## TE modes of a lamellar absorber grating

### Premises and conventions

The absorber layer is invariant along $y$ and along its depth $z$, and periodic along $x$ with period $P=a+b$. Material $a$ fills $0<x<a$ and material $b$ fills $a<x<P$. Both are linear, isotropic, local and nonmagnetic, with relative permittivities $\varepsilon_a$ and $\varepsilon_b$. Fields vary as $e^{-i\omega t}$, so absorption means $\mathrm{Im}\,\varepsilon>0$. The vacuum wavenumber is $k=\omega/c$.

The incident plane wave has its wavevector in the $xz$ plane, with real lateral component $k_x$. TE denotes an electric field parallel to the lines, $\mathbf E=\hat{\mathbf y}\,E(x,z)$.

A mode is a nonzero field of the form $E=u(x)e^{i\gamma z}$ that satisfies Maxwell's equations inside the layer and has the lateral phase relation imposed by the incident wave. The task is to find the allowed values of $\gamma^2$.

### Reduction to one dimension

Faraday's law, $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$, gives

$$H_x=-\frac{1}{i\omega\mu_0}\frac{\partial E}{\partial z},\qquad H_z=\frac{1}{i\omega\mu_0}\frac{\partial E}{\partial x}.$$

Insert these into the $y$ component of Ampère's law, $\partial_zH_x-\partial_xH_z=-i\omega\varepsilon_0\varepsilon E$. Multiplication by $-i\omega\mu_0$ and use of $\varepsilon_0\mu_0=1/c^2$ yield

$$\frac{\partial^2E}{\partial x^2}+\frac{\partial^2E}{\partial z^2}+k^2\varepsilon(x)E=0.$$

For $E=u(x)e^{i\gamma z}$ this becomes

$$u''+\left[k^2\varepsilon(x)-\gamma^2\right]u=0. \tag{1}$$

Define the lateral wavenumbers by

$$p^2=k^2\varepsilon_a-\gamma^2,\qquad q^2=k^2\varepsilon_b-\gamma^2. \tag{2}$$

The same $\gamma$ appears in both materials, because the fields must match at every depth $z$. Subtraction gives

$$p^2-q^2=k^2(\varepsilon_a-\varepsilon_b). \tag{3}$$

At a vertical wall the tangential components $E_y$ and $H_z$ are continuous. Since $H_z$ is proportional to $\partial_xE$ with the same factor in both materials, $u$ and $u'$ are both continuous.

### The lateral phase relation

Let the scattering problem have a unique solution $E(x,z)$. The shifted field $e^{-ik_xP}E(x+P,z)$ satisfies the same equations, because the structure has period $P$. It also contains the same incident wave, because the shift multiplies that wave by $e^{ik_xP}$. Uniqueness makes the two fields equal. The modes used to represent the field therefore obey

$$u(x+P)=e^{ik_xP}u(x),\qquad u'(x+P)=e^{ik_xP}u'(x). \tag{4}$$

### Transfer across one period

Within material $a$, equation (1) reads $u''=-p^2u$. Its solution with given starting values is

$$u(x)=u(0)\cos px+u'(0)\frac{\sin px}{p}.$$

This expression and its derivative at $x=a$ give

$$\begin{pmatrix}u(a)\\u'(a)\end{pmatrix}=M_a\begin{pmatrix}u(0)\\u'(0)\end{pmatrix},\qquad
M_a=\begin{pmatrix}\cos pa&\dfrac{\sin pa}{p}\\-p\sin pa&\cos pa\end{pmatrix}.$$

The same step in material $b$ gives

$$M_b=\begin{pmatrix}\cos qb&\dfrac{\sin qb}{q}\\-q\sin qb&\cos qb\end{pmatrix}.$$

Continuity of $u$ and $u'$ lets the matrices be multiplied directly: the matrix for a whole period is $M=M_bM_a$. Each factor has determinant $\cos^2+\sin^2=1$, so $\det M=1$.

Condition (4) now states that $M$ has an eigenvector with eigenvalue $\mu=e^{ik_xP}$. For a $2\times2$ matrix of unit determinant this means

$$\det(M-\mu\,\mathbb 1)=\mu^2-\mu\,\mathrm{tr}\,M+1=0.$$

Since $\mu\neq0$, division by $\mu$ gives

$$\mathrm{tr}\,M=\mu+\mu^{-1}=2\cos k_xP. \tag{5}$$

Conversely, if (5) holds, $\mu$ is an eigenvalue. Its eigenvector supplies starting values for a nonzero $u$, which (4) continues to all periods. Condition (5) is thus necessary and sufficient for a mode.

### The modal equation

The diagonal elements of $M_bM_a$ are

$$M_{11}=\cos pa\cos qb-\frac pq\sin pa\sin qb,$$

$$M_{22}=\cos pa\cos qb-\frac qp\sin pa\sin qb.$$

Their sum, inserted into (5) and divided by 2, gives the result:

$$\boxed{\cos k_xP=\cos pa\cos qb-\frac{p^2+q^2}{2pq}\sin pa\sin qb} \tag{6}$$

Together with (2), this is an equation for the single unknown $\gamma^2$. Reversing the sign of $p$ or of $q$ leaves (6) unchanged, so the choice of square root does not matter. At $q=0$ the right side is understood as its limit, $\cos pa-\tfrac12pb\sin pa$; the case $p=0$ follows by exchanging the materials.

For equal permittivities $p=q$, and (6) reduces to $\cos k_xP=\cos pP$. Hence $p=\pm(k_x+2\pi m/P)$ with integer $m$, which are the lateral wavenumbers of the diffraction orders.

### Absorption of a mode

Multiply (1) by $u^*$ and integrate over one period. Integration by parts produces the boundary term $[u^*u']_0^P$, which vanishes because the phase factors in (4) cancel for real $k_x$. Therefore

$$\gamma^2\int_0^P|u|^2dx=k^2\int_0^P\varepsilon|u|^2dx-\int_0^P|u'|^2dx.$$

If $\varepsilon_a$ is real, the imaginary part gives

$$\mathrm{Im}\,\gamma^2=k^2\,\eta\,\mathrm{Im}\,\varepsilon_b,\qquad \eta=\frac{\int_a^P|u|^2dx}{\int_0^P|u|^2dx}. \tag{7}$$

The fraction $\eta$ measures how much of the mode's squared field lies in the absorber. For a mode decaying toward positive $z$, $|E|^2\propto e^{-2z\,\mathrm{Im}\,\gamma}$, with decay depth $\ell=1/(2\,\mathrm{Im}\,\gamma)$.

### Numerical illustration

Take a pitch of 160 nm with open fraction 0.25. The vacuum slots have width $a=$ 40 nm and $\varepsilon_a=1$; the absorber lines have width $b=$ 120 nm. A model metal absorber takes the place of ruthenium. Its complex refractive index $n_b=n'+in''$ has the assumed values $n'=$ 0.89 and $n''=$ 0.02, and $\varepsilon_b=n_b^2$. The results belong to this model. The wavelength is 13.5 nm, and the wave arrives from vacuum at 6° to the $z$ axis, so $k_x=k\sin\theta$.

**Starting value.** First replace $\varepsilon_b$ by its real part. For a mode with $k^2\,\mathrm{Re}\,\varepsilon_b<\gamma^2<k^2$, write $q=i\kappa$ with $\kappa>0$. Division of (6) by $\cosh\kappa b$ gives

$$\cos pa+\frac{\kappa^2-p^2}{2p\kappa}\sin pa\tanh\kappa b=\frac{\cos k_xP}{\cosh\kappa b}.$$

The root of largest $\gamma^2$ is $pa=$ 2.5355. As a separate calculation, the operator $k^{-2}d^2/dx^2+\varepsilon(x)$, whose eigenvalues are $\gamma^2/k^2$, was diagonalised in 61 plane waves obeying (4). Its largest eigenvalue corresponds to $pa=$ 2.5358. At this root $1/\cosh\kappa b=$ 5.4 × 10⁻¹¹, which bounds the magnitude of the term containing the incidence angle.

**Complex root.** Now restore the full $\varepsilon_b$ and write $s=pa$ and $q=i\kappa$ with $\mathrm{Re}\,\kappa>0$. In the divided equation set $\tanh\kappa b=1$ and $1/\cosh\kappa b=0$. This leaves $\tan s=2p\kappa/(p^2-\kappa^2)$, which is satisfied if $\tan(s/2)=\kappa/p$. Equation (3) gives $p^2+\kappa^2=k^2(1-\varepsilon_b)$, so the root that continues the starting value obeys

$$s=v\cos\frac s2,\qquad v=ka\sqrt{1-\varepsilon_b},\quad \mathrm{Re}\,v>0.$$

The imaginary part of this equation is solved for $\mathrm{Im}\,s$ and its real part for $\mathrm{Re}\,s$, in turn, starting from the value above, until both settle at the root in the table. Inserted in (6), this root makes the ratio of $\cos pa\cos qb$ to the sum of the other two terms differ from 1 by 4 × 10⁻¹² in magnitude. Equation (2) then gives $\gamma/k=\sqrt{1-(s/ka)^2}$, with the square root of positive imaginary part.

| Quantity | Real part | Imaginary part |
|---|---:|---:|
| $pa$ | 2.5403 | −0.0422 |
| $\gamma/k$ | 0.990649 | 3.13 × 10⁻⁴ |

By (7), the fraction of the squared field inside the absorber is $\eta=$ 0.0174. The decay depth of the mode is

$\ell=$ 3440 nm.

A plane wave travelling along $z$ in the uniform model absorber has $\gamma=kn_b$, hence a decay depth of 53.7 nm. The slot mode's decay depth is larger by the factor **64.0**.

The slot mode's decay depth rises steeply as the slots widen, and it stays above that of the uniform absorber over the whole plotted range. The plot shows $\ell$ on a logarithmic scale against the open fraction $a/P$, for the same mode and from the same complex root equation. The pitch of 160 nm, the wavelength of 13.5 nm and the model index with $n'=$ 0.89 and $n''=$ 0.02 are held fixed, so the absorber lines narrow as the slots widen.

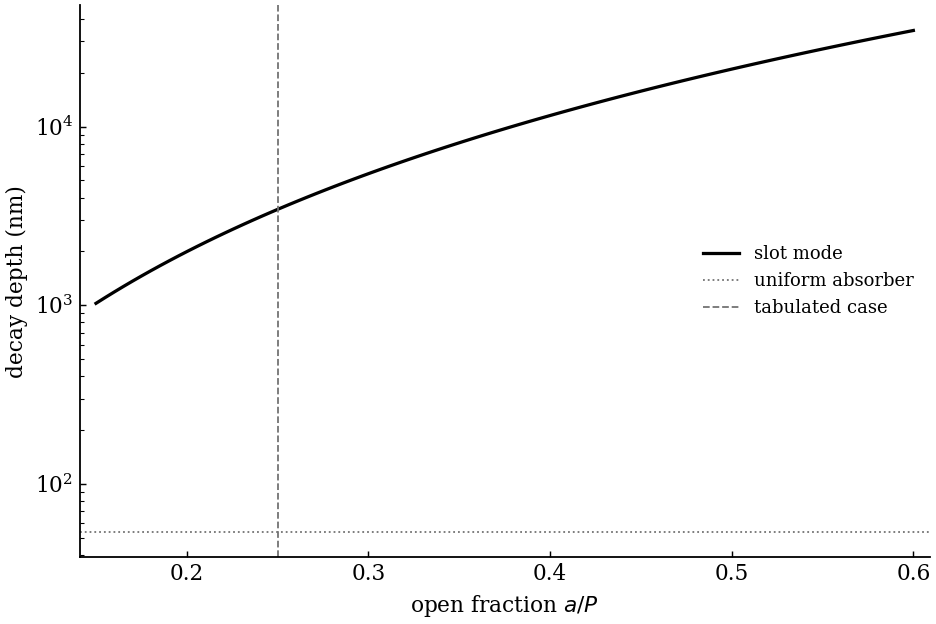

